\section*{Continuum limit of the biased random walk: a Cu adatom on Cu(100)}

\subsection*{Problem}

A Cu adatom on Cu(100) at $T = 300$ K is modelled as a particle that hops between nearest-neighbour sites of a square lattice, with the $x$ and $y$ axes along the jump directions. It starts at the origin. The jumps in the four directions are independent Poisson processes with rates that are the same at every site. The assumed parameters of the model are the jump length $a = 0.25$ nm, the barrier $E_b = 0.5$ eV and a constant force $F = 20$ meV/nm along $+x$. Without the force, each direction has the rate
\begin{equation}
w_0 = \nu\, e^{-E_b/k_B T}, \qquad \nu = \frac{k_B \Theta_D}{h},
\label{eq:rate}
\end{equation}
where $k_B$ and $h$ are the Boltzmann and Planck constants. This choice of the attempt frequency $\nu$ is a further assumption; $\Theta_D = 343$ K is the Debye temperature of bulk Cu (compiled value, Wikipedia). The saddle point is taken midway between sites, so the force changes the barriers along $\pm x$ by $\mp Fa/2$ and leaves those along $\pm y$ and the frequency $\nu$ unchanged. All numerical results are those of this model.

\begin{enumerate}
\item[(a)] Derive the mean, the variance and the continuum equation of a biased walk on a line, and the diffusion coefficient of an unbiased walk on a square or cubic lattice.
\item[(b)] Find the total jump rate $\Gamma$ and the diffusion coefficient $D_0$ of the adatom without the force.
\item[(c)] With the force, find the drift velocity $v$, the diffusion coefficient $D$ along $x$, and the time $t_*$ at which the mean displacement equals the standard deviation.
\item[(d)] Let $\tau$ be the mean time between jumps along $x$. At $t = N\tau$ with $N = 201$, find the mean and standard deviation of $x$ and the continuum probability that $x<0$. Compare this probability with that for a walk of $N$ steps at fixed intervals $\tau$.
\end{enumerate}

\subsection*{Result}

(a) A walker starts at $x=0$ and makes one independent step per time $\tau$, of $+a$ with probability $p$ or $-a$ with probability $q = 1-p$. After $N$ steps,
\begin{equation}
\langle x\rangle = Na(p-q), \qquad \operatorname{Var} x = 4pqNa^2 .
\label{eq:moments}
\end{equation}
If $a$ and $\tau$ tend to zero at fixed
\begin{equation}
D = \frac{a^2}{2\tau}, \qquad v = \frac{(p-q)a}{\tau},
\label{eq:Dv}
\end{equation}
the position converges in distribution, and the limiting density $P(x,t)$ obeys
\begin{equation}
\frac{\partial P}{\partial t} = -v\,\frac{\partial P}{\partial x} + D\,\frac{\partial^2 P}{\partial x^2}.
\label{eq:fp}
\end{equation}
The same limit holds when the steps occur as a Poisson process of rate $1/\tau$. An unbiased walk on a square or cubic lattice in $d$ dimensions, with total jump rate $\Gamma$ and jump length $a$, has
\begin{equation}
D_0 = \frac{\Gamma a^2}{2d}.
\label{eq:cubic}
\end{equation}

(b) $\Gamma = 114$ ms$^{-1}$ and $D_0 = 1.78$ nm$^2$/ms.

(c) $v = 1.38$ nm/ms, $D = 1.79$ nm$^2$/ms and $t_* = 1.88$ ms.

(d) The mean is 4.84 nm and the standard deviation is 3.54 nm. The probability of $x<0$ is 0.0858 in the continuum and 0.0851 for the walk with fixed intervals.

\subsection*{Solution}

\paragraph{(a) Moments.}
A single step $s$ has $\langle s\rangle = (p-q)a$ and $\langle s^2\rangle = a^2$. Because $p+q=1$, its variance is $a^2[1-(p-q)^2] = 4pqa^2$. Means and variances of independent steps add, which proves Eq.~\eqref{eq:moments}. With $t = N\tau$ and the definitions \eqref{eq:Dv},
\begin{equation}
\langle x\rangle = vt, \qquad \operatorname{Var} x = (2D - v^2\tau)\,t .
\label{eq:fixed}
\end{equation}
The variance therefore tends to $2Dt$ as $\tau\to0$.

\paragraph{Continuum limit.}
Holding $D>0$ and $v$ fixed means
\begin{equation}
\tau = \frac{a^2}{2D}, \qquad p-q = \frac{va}{2D},
\label{eq:scaling}
\end{equation}
so the bias vanishes in proportion to $a$, and $p$ and $q$ lie between 0 and 1 once $|v|a \le 2D$. Define the characteristic function $G(k,t) = \langle e^{ikx}\rangle$. For independent steps it factorises, $G = \lambda^N$, with
\begin{equation}
\lambda(k) = p\,e^{ika} + q\,e^{-ika} = \cos ka + i(p-q)\sin ka .
\label{eq:lambda}
\end{equation}
Inserting Eq.~\eqref{eq:scaling} and expanding at fixed $k$ gives
\begin{equation}
\lambda = 1 + \tau\,(ikv - Dk^2) + O(\tau^2),
\label{eq:expand}
\end{equation}
since the next terms of both the cosine and the sine contribution are of order $a^4$. For fixed $t$, let $N$ be the integer part of $t/\tau$. Then $N\tau\to t$ and
\begin{equation}
G(k,t) = e^{N\ln\lambda} \longrightarrow \exp\!\left[(ikv - Dk^2)\,t\right].
\label{eq:limit}
\end{equation}
This limit is continuous at $k=0$. By L\'evy's continuity theorem the position converges in distribution, and Fourier inversion gives the limiting density for $t>0$:
\begin{equation}
P(x,t) = \frac{1}{\sqrt{4\pi Dt}}\exp\!\left[-\frac{(x-vt)^2}{4Dt}\right].
\label{eq:gauss}
\end{equation}
The limiting function in Eq.~\eqref{eq:limit} satisfies $\partial_t G = (ikv - Dk^2)G$. In the transform $G = \int e^{ikx}P\,dx$, the derivative $\partial_x$ corresponds to the factor $-ik$. Hence $ikvG$ is the transform of $-v\,\partial_x P$ and $-Dk^2G$ is that of $D\,\partial_x^2 P$, which proves Eq.~\eqref{eq:fp}.

\paragraph{Random jump times.}
If the number of steps $n$ in time $t$ has a Poisson distribution of mean $t/\tau$, then
\begin{equation}
G(k,t) = \sum_{n=0}^{\infty} e^{-t/\tau}\,\frac{(t/\tau)^n}{n!}\,\lambda^n
= \exp\!\left[\frac{t}{\tau}(\lambda-1)\right].
\label{eq:poisson}
\end{equation}
By Eq.~\eqref{eq:expand} this has the same limit \eqref{eq:limit}. The first two derivatives of $\ln G$ at $k=0$ give, for any $a$,
\begin{equation}
\langle x\rangle = vt, \qquad \operatorname{Var} x = \frac{a^2 t}{\tau} = 2Dt .
\label{eq:pmoments}
\end{equation}
The fluctuating number of steps thus adds $v^2\tau t$ to the variance in Eq.~\eqref{eq:fixed}.

\paragraph{Square and cubic lattices.}
Let each of the $z$ nearest-neighbour vectors $\mathbf b_j$, of length $a$, be taken at the rate $\Gamma/z$. The sum in Eq.~\eqref{eq:poisson} then gives
\begin{equation}
\ln G(\mathbf k,t) = \frac{\Gamma t}{z}\sum_{j=1}^{z}\left(e^{i\mathbf k\cdot\mathbf b_j} - 1\right).
\label{eq:lnG}
\end{equation}
On the square lattice and on the simple, body-centred and face-centred cubic lattices, the set $\{\mathbf b_j\}$ is unchanged by reversing any axis and by permuting the axes. Reversal removes the odd powers of $\mathbf k$ and the off-diagonal second moments. Permutation makes the $d$ diagonal second moments equal, and their sum is $a^2$. Therefore
\begin{equation}
\frac1z\sum_{j=1}^{z} b_{j\alpha}b_{j\beta} = \frac{a^2}{d}\,\delta_{\alpha\beta},
\qquad
\ln G = -\frac{\Gamma a^2}{2d}\,|\mathbf k|^2 t + O(\Gamma a^4).
\label{eq:second}
\end{equation}
As $a\to0$ at fixed $\Gamma a^2$ the remainder vanishes. The limit obeys $\partial_t P = D_0\nabla^2P$ with $D_0$ given by Eq.~\eqref{eq:cubic}.

\paragraph{(b) Adatom without force.}
The thermal energy is $k_BT = 25.85$ meV, so $E_b/k_BT = 19.34$. Equation~\eqref{eq:rate} gives $\nu = 7.15$ ps$^{-1}$ and $w_0 = 28.5$ ms$^{-1}$. With four directions and $d=2$,
\begin{equation}
\Gamma = 4w_0 = 114\ \mathrm{ms^{-1}},
\qquad
D_0 = \frac{\Gamma a^2}{4} = w_0a^2 = 1.78\ \mathrm{nm^2/ms}.
\end{equation}

\paragraph{(c) Adatom with force.}
The shifted barriers give the rates $w_\pm = w_0e^{\pm u}$ along $\pm x$, where
\begin{equation}
u = \frac{Fa}{2k_BT} = \frac{5\ \mathrm{meV}}{2\times 25.85\ \mathrm{meV}} = 0.0967.
\end{equation}
Jumps along $y$ leave $x$ unchanged. The coordinate $x$ therefore performs the walk of Eq.~\eqref{eq:poisson} with
\begin{equation}
\frac1\tau = w_+ + w_- = 2w_0\cosh u, \qquad p = w_+\tau, \qquad p-q = \tanh u .
\end{equation}
These relations give $\tau = 0.0175$ ms, $p = 0.5482$ and $q = 0.4518$. From Eq.~\eqref{eq:Dv},
\begin{align}
v &= 2w_0a\sinh u = 1.38\ \mathrm{nm/ms},\\
D &= w_0a^2\cosh u = 1.79\ \mathrm{nm^2/ms}.
\end{align}
Their ratio is independent of $w_0$:
\begin{equation}
\frac{v}{D} = \frac{F}{k_BT}\,\frac{\tanh u}{u}, \qquad \frac{\tanh u}{u} = 0.9969.
\end{equation}
As $a\to0$ at fixed $F$ and $T$, the last factor tends to 1, which yields the Einstein relation $D = \mu k_BT$ for the mobility $\mu = v/F$.

By Eq.~\eqref{eq:pmoments} the mean equals the standard deviation when $vt = \sqrt{2Dt}$, that is, at
\begin{equation}
t_* = \frac{2D}{v^2} = 1.88\ \mathrm{ms},
\qquad
vt_* = \frac{a}{\tanh u} = 2.59\ \mathrm{nm}.
\end{equation}
The ratio of mean to standard deviation is $\sqrt{t/t_*}$, so the drift exceeds the spread for $t>t_*$.

\paragraph{(d) Displacement against the force.}
At $t = N\tau = 3.51$ ms,
\begin{equation}
\langle x\rangle = vt = 4.84\ \mathrm{nm},
\qquad
\sqrt{2Dt} = 3.54\ \mathrm{nm}.
\end{equation}
Integrating the density \eqref{eq:gauss} over $x<0$ gives
\begin{equation}
W_{\mathrm{cont}} = \frac12\operatorname{erfc}\!\left(\frac{vt}{\sqrt{4Dt}}\right) = 0.0858.
\end{equation}
The walk with $N$ steps at fixed intervals has the same mean and, by Eq.~\eqref{eq:moments}, the standard deviation $2a\sqrt{pqN} = 3.53$ nm. If $j$ of its steps go along $+x$, it ends at $x = (2j-N)a$. Since $N$ is odd, $x<0$ means $j\le(N-1)/2$, and the binomial distribution gives
\begin{equation}
W_{\mathrm{lat}} = \sum_{j=0}^{(N-1)/2}\binom{N}{j}\,p^j q^{N-j} = 0.0851.
\end{equation}
The continuum probability exceeds this lattice value by 0.90 per cent of the latter.

The probability density $P(x,t)$ of Eq.~\eqref{eq:gauss} at $t = 3.51$ ms is plotted against $x$, together with the binomial probabilities of the lattice walk of $N = 201$ steps at fixed intervals, each divided by the spacing $2a$ of the sites it can reach. The lattice values follow the Gaussian closely, with the peak near $vt = 4.84$ nm and a standard deviation of about 3.5 nm. The area under the curve at $x<0$ is $W_{\mathrm{cont}}$, the probability of a net displacement against the force.

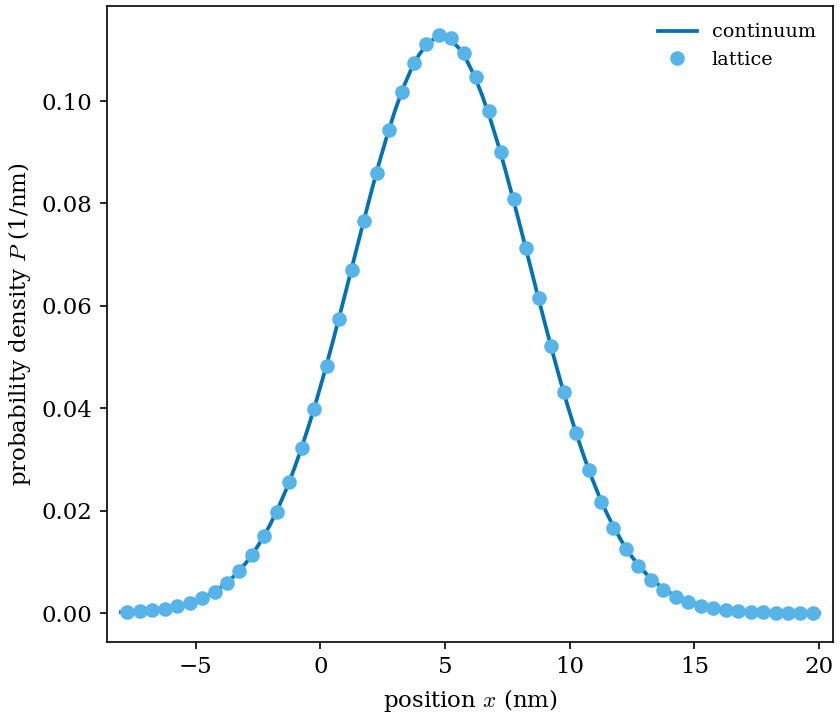

